## Equal volume of all Brillouin zones

### Premises and conventions

Let $\mathbf a_1,\dots,\mathbf a_d$ be primitive vectors of a lattice in $d$ dimensions, and let $\mathbf R$ denote its vectors. The primitive cell has volume $\Omega=|\det A|$, where the columns of $A$ are the $\mathbf a_i$. The reciprocal lattice consists of all integer combinations $\mathbf G$ of vectors $\mathbf b_j$ with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. If the columns of $B$ are the $\mathbf b_j$, this convention reads $A^{T}B=2\pi\,\mathbb 1$. Taking determinants gives

$$|\det B|=\frac{(2\pi)^d}{\Omega}. \tag{1}$$

Volume means Lebesgue measure, written $\mathrm{vol}$; for $d=2$ it is an area. A null set is a set of volume zero.

For a wave vector $\mathbf k$ let $c(\mathbf k)$ be the number of vectors $\mathbf G\neq 0$ with $|\mathbf k-\mathbf G|<|\mathbf k|$. Squaring this inequality gives the equivalent form

$$\mathbf k\cdot\mathbf G>\tfrac12|\mathbf G|^2 . \tag{2}$$

Since $\mathbf k\cdot\mathbf G\le|\mathbf k||\mathbf G|$, condition (2) requires $|\mathbf G|<2|\mathbf k|$. A ball contains finitely many reciprocal vectors, so $c(\mathbf k)$ is finite.

Equality in (2) defines the Bragg plane of $\mathbf G$. The $n$th Brillouin zone is

$$Z_n=\{\mathbf k:\ \mathbf k \text{ lies on no Bragg plane and } c(\mathbf k)=n-1\},\qquad n=1,2,\dots \tag{3}$$

Every $\mathbf k$ off the Bragg planes therefore belongs to exactly one zone.

The zones are open sets, and hence measurable. The Bragg plane of $\mathbf G$ has distance $|\mathbf G|/2$ from the origin, so finitely many of these planes meet a given ball. A point off all of them has a neighbourhood that none of them crosses. In that neighbourhood no inequality (2) changes its truth value, and $c$ is constant.

### Step 1: removing the ties

Call two wave vectors equivalent if they differ by a reciprocal vector. The class of $\mathbf k$ is the set of all $\mathbf k-\mathbf G$. Two members of a class have equal length when $\mathbf k$ lies in

$$\mathcal N=\bigcup_{\mathbf G\neq\mathbf G'}\{\mathbf k:\ |\mathbf k-\mathbf G|=|\mathbf k-\mathbf G'|\}. \tag{4}$$

Each set in this union is a hyperplane, and there are countably many pairs $(\mathbf G,\mathbf G')$. Thus $\mathcal N$ is a null set. It contains all Bragg planes, which are the terms with $\mathbf G'=0$. Translation by a reciprocal vector permutes the hyperplanes, so $\mathcal N$ is mapped onto itself. A class consequently lies either wholly inside $\mathcal N$ or wholly outside it.

### Step 2: one member of each class in each zone

Take a class outside $\mathcal N$. Its members have pairwise different lengths, finitely many of them lie in any ball, and there are infinitely many in all. They can therefore be listed in order of length:

$$|\mathbf k_1|<|\mathbf k_2|<|\mathbf k_3|<\cdots \tag{5}$$

The members other than $\mathbf k_n$ are the vectors $\mathbf k_n-\mathbf G$ with $\mathbf G\neq0$. Exactly $n-1$ of them are shorter than $\mathbf k_n$, so $c(\mathbf k_n)=n-1$. Since $\mathbf k_n$ lies on no Bragg plane, definition (3) gives

$$\mathbf k_n\in Z_n . \tag{6}$$

The other members have a different rank and lie in other zones. Every class outside $\mathcal N$ thus has exactly one member in every zone.

It follows that the map

$$T_n:\ Z_n\setminus\mathcal N\to Z_1\setminus\mathcal N,\qquad \mathbf k_n\mapsto\mathbf k_1 \tag{7}$$

is one-to-one and onto. The reciprocal vector $\mathbf k_n-\mathbf k_1$ may differ from one class to another, so $T_n$ is in general a translation piece by piece.

### Step 3: equality of the volumes

Collect the points of the $n$th zone that are moved by the same vector $\mathbf G$:

$$Z_{n,\mathbf G}=\bigl(Z_n\cap(Z_1+\mathbf G)\bigr)\setminus\mathcal N . \tag{8}$$

These pieces are measurable. They are disjoint for different $\mathbf G$, because each point has one image under $T_n$, and together they make up $Z_n\setminus\mathcal N$. The translated pieces $Z_{n,\mathbf G}-\mathbf G$ are disjoint because $T_n$ is one-to-one. They fill $Z_1\setminus\mathcal N$ because $T_n$ is onto. Volume is countably additive and unchanged by translation, so

$$\mathrm{vol}(Z_n)=\sum_{\mathbf G}\mathrm{vol}(Z_{n,\mathbf G})
=\sum_{\mathbf G}\mathrm{vol}(Z_{n,\mathbf G}-\mathbf G)=\mathrm{vol}(Z_1). \tag{9}$$

To find the common value, use the half-open reciprocal cell

$$P=\Bigl\{\sum_j t_j\mathbf b_j:\ 0\le t_j<1\Bigr\}. \tag{10}$$

Splitting each coefficient of a wave vector into its integer and fractional parts shows that every class has exactly one member in $P$. Outside $\mathcal N$ it also has exactly one member in $Z_1$. The argument that led to (9), with $P$ in place of $Z_n$, gives $\mathrm{vol}(P)=\mathrm{vol}(Z_1)$. Since $\mathrm{vol}(P)=|\det B|$, equation (1) yields the result:

$$\boxed{\ \mathrm{vol}(Z_n)=\frac{(2\pi)^d}{\Omega}\qquad\text{for every } n\ge1.\ } \tag{11}$$

The same decomposition applies to integrals. If $f(\mathbf k+\mathbf G)=f(\mathbf k)$ for all $\mathbf G$ and $f$ is integrable over $P$, each translation leaves its integrand unchanged. Hence

$$\int_{Z_n}f(\mathbf k)\,d^dk=\int_P f(\mathbf k)\,d^dk . \tag{12}$$

Equation (11) is the case $f=1$.

### Step 4: the empty-lattice bands

Consider a free particle of mass $m$ with Hamiltonian $-\hbar^2\nabla^2/2m$. Describe it by Bloch functions of the chosen lattice, with $\psi(\mathbf r+\mathbf R)=e^{i\mathbf q\cdot\mathbf R}\psi(\mathbf r)$. By Fourier's theorem the plane waves $e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}$ form a complete set for fixed $\mathbf q$. They are eigenfunctions with energies $\hbar^2|\mathbf q+\mathbf G|^2/2m$.

Number the bands by ascending energy. For $\mathbf q$ outside $\mathcal N$, ordering the energies is the same as ordering the lengths in (5). The $n$th band is therefore

$$E_n(\mathbf q)=\frac{\hbar^2|\mathbf k_n(\mathbf q)|^2}{2m},\qquad \mathbf k_n(\mathbf q)\in Z_n . \tag{13}$$

Thus $Z_n$ carries the $n$th empty-lattice band, and $T_n$ folds that band into the first zone.

For an infinite crystal the number of plane-wave states per unit volume of real space is $d^dk/(2\pi)^d$ for each spin direction. With two spin directions, (11) gives each zone the capacity

$$\frac{2\,\mathrm{vol}(Z_n)}{(2\pi)^d}=\frac{2}{\Omega}, \tag{14}$$

which is two electrons per primitive cell.

### The first four zones of the square lattice

Let the square lattice have side $a$, and set $b=2\pi/a$. Write $\mathbf k=b(x,y)$ and $\mathbf G=b(m,n)$ with integers $m,n$; in this section $m$ and $n$ are components of $\mathbf G$. Condition (2) becomes

$$mx+ny>\tfrac12(m^2+n^2). \tag{15}$$

Reflections in the axes and diagonals preserve the lattice and all lengths. It is enough to treat the octant $0<y<x$ and multiply areas by 8. Points on boundary lines form a null set and are left out.

**Zone 1.** If $x<\tfrac12$, then $mx+ny<\tfrac12(|m|+|n|)\le\tfrac12(m^2+n^2)$ for every $(m,n)\ne(0,0)$. No vector satisfies (15). If $x>\tfrac12$, the vector $(1,0)$ does. The first zone is the triangle with vertices $(0,0)$, $(\tfrac12,0)$, $(\tfrac12,\tfrac12)$.

**Zone 2.** Let $x>\tfrac12$ and $x+y<1$. With $M=\max(|m|,|n|)$ one has $mx+ny<M$ for $(m,n)\neq(0,0)$. If $M\ge2$, then $M\le\tfrac12M^2\le\tfrac12(m^2+n^2)$. If $|m|=|n|=1$, then $M=1=\tfrac12(m^2+n^2)$. None of these vectors satisfies (15). Of the remaining four, $(1,0)$ does, $(0,1)$ fails because $y<\tfrac12$, and $(-1,0)$ and $(0,-1)$ give a negative left side. The count is 1. The region is the triangle with vertices $(\tfrac12,0)$, $(1,0)$, $(\tfrac12,\tfrac12)$.

**Beyond zone 2.** If $x+y>1$, both $(1,0)$ and $(1,1)$ satisfy (15). Four further vectors add to the count under these conditions:

- $(0,1)$ if $y>\tfrac12$;
- $(2,0)$ if $x>1$;
- $(2,1)$ if $2x+y>\tfrac52$;
- $(1,-1)$ if $x-y>1$.

The third condition implies the first or the second, and the fourth implies the second. A point of zone 3 must satisfy none of the four. This leaves the triangle

$$(\tfrac12,\tfrac12),\ (1,0),\ (1,\tfrac12). \tag{16}$$

A point of zone 4 can satisfy at most one of them, and a point that satisfies none has to be assigned by the remaining vectors. If the first alone holds, or the second alone holds, the point lies respectively in the triangle

$$(\tfrac12,\tfrac12),\ (1,\tfrac12),\ (\tfrac56,\tfrac56)
\qquad\text{or}\qquad
(1,0),\ (1,\tfrac12),\ (\tfrac76,\tfrac16). \tag{17}$$

It remains to show that no other vector adds to the count in these three triangles. The convex function $x^2+y^2$ takes its maximum over a triangle at a vertex, and the largest vertex value is $\tfrac{25}{18}$. Since $|\mathbf G|<2|\mathbf k|$ is required, $m^2+n^2<\tfrac{50}{9}$, that is, $m^2+n^2\le5$. Vectors with no positive component give a left side in (15) that is not positive. The others not yet considered fail as follows:

- $(-1,1)$ and $(-2,1)$ give a negative left side, because $y<x$.
- $(0,2)$ would need $y>1$, but $y\le\tfrac56$.
- $(-1,2)$ gives $2y-x<y<\tfrac52$.
- $(1,2)$ gives $x+2y<2x+y<\tfrac52$.
- $(1,-2)$ gives $x-2y<x<\tfrac52$.
- $(2,-1)$ gives $2x-y<2x\le\tfrac73<\tfrac52$.

The count is therefore 2 throughout triangle (16) and 3 throughout both triangles (17). These are zones 3 and 4 in the octant.

The plot below shows the boundaries of the four zones in the octant $0<y<x$, with wave vectors in units of $b$; boundaries that reach the edge of the region are continued along it. Zone 1 lies to the left of $x=\tfrac12$, zone 2 below the falling line $x+y=1$, and zone 3 between that line, $y=\tfrac12$ and $x=1$. Zone 4 consists of two separate triangles, one above $y=\tfrac12$ and one to the right of $x=1$, which touch only at the point $(1,\tfrac12)$.

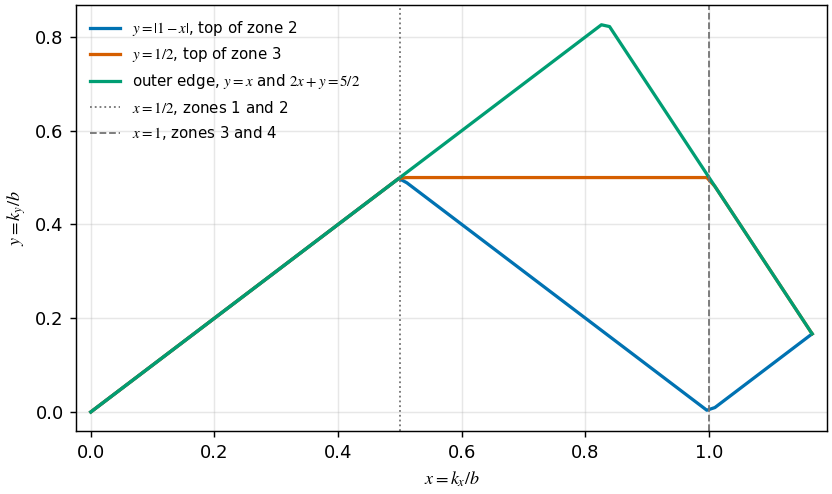

The areas in units of $b^2$ follow from base times height over two:

$$\begin{aligned}
\text{zone 1:}\quad &8\cdot\tfrac12\cdot\tfrac12\cdot\tfrac12=1,\\
\text{zone 2:}\quad &8\cdot\tfrac12\cdot\tfrac12\cdot\tfrac12=1,\\
\text{zone 3:}\quad &8\cdot\tfrac12\cdot\tfrac12\cdot\tfrac12=1,\\
\text{zone 4:}\quad &8\left(\tfrac12\cdot\tfrac12\cdot\tfrac13+\tfrac12\cdot\tfrac12\cdot\tfrac16\right)=8\left(\tfrac1{12}+\tfrac1{24}\right)=1.
\end{aligned} \tag{18}$$

Each area is $b^2=(2\pi)^2/a^2$, in agreement with (11) for $\Omega=a^2$.

### Numerical illustration: a c(2×2) overlayer

Take a model of a c(2×2) Na overlayer on Al(100), in which free electrons of mass $m_e$ move in the plane of the layer. The square substrate mesh has an assumed side $s=0.29$ nm. The centred 2×2 cell has primitive vectors $s(1,1)$ and $s(1,-1)$ along the substrate axes. They are orthogonal and of equal length, so the overlayer lattice is square with

$$a=\sqrt2\,s,\qquad \Omega=2s^2,\qquad b=\frac{2\pi}{\sqrt2\,s}.$$

This gives $a=0.410$ nm and $b=15.3$ nm$^{-1}$.

To follow one class through the four zones, choose $\mathbf q=b(\tfrac3{10},\tfrac15)$. Subtracting $b(1,0)$, $b(0,1)$ and $b(1,1)$ gives the other three members in the table. Reflection into the octant takes the four members to $(\tfrac3{10},\tfrac15)$, $(\tfrac7{10},\tfrac15)$, $(\tfrac45,\tfrac3{10})$ and $(\tfrac45,\tfrac7{10})$, which lie in zones 1, 2, 3 and 4 respectively. Their energies are $E_n=\hbar^2b^2(x^2+y^2)/2m_e$. The areas are those of (18) multiplied by $b^2$.

| Zone | Area (nm$^{-2}$) | Member $(x,y)$ | Band energy at $\mathbf q$ (eV) |
|---|---|---|---|
| 1 | 235 | $(\tfrac3{10},\tfrac15)$ | 1.16 |
| 2 | 235 | $(-\tfrac7{10},\tfrac15)$ | 4.74 |
| 3 | 235 | $(\tfrac3{10},-\tfrac45)$ | 6.53 |
| 4 | 235 | $(-\tfrac7{10},-\tfrac45)$ | 10.1 |

The four areas agree with $(2\pi)^2/(2s^2)=235$ nm$^{-2}$. By (14), each zone of the model holds $2/\Omega=11.9$ electrons per nm$^2$.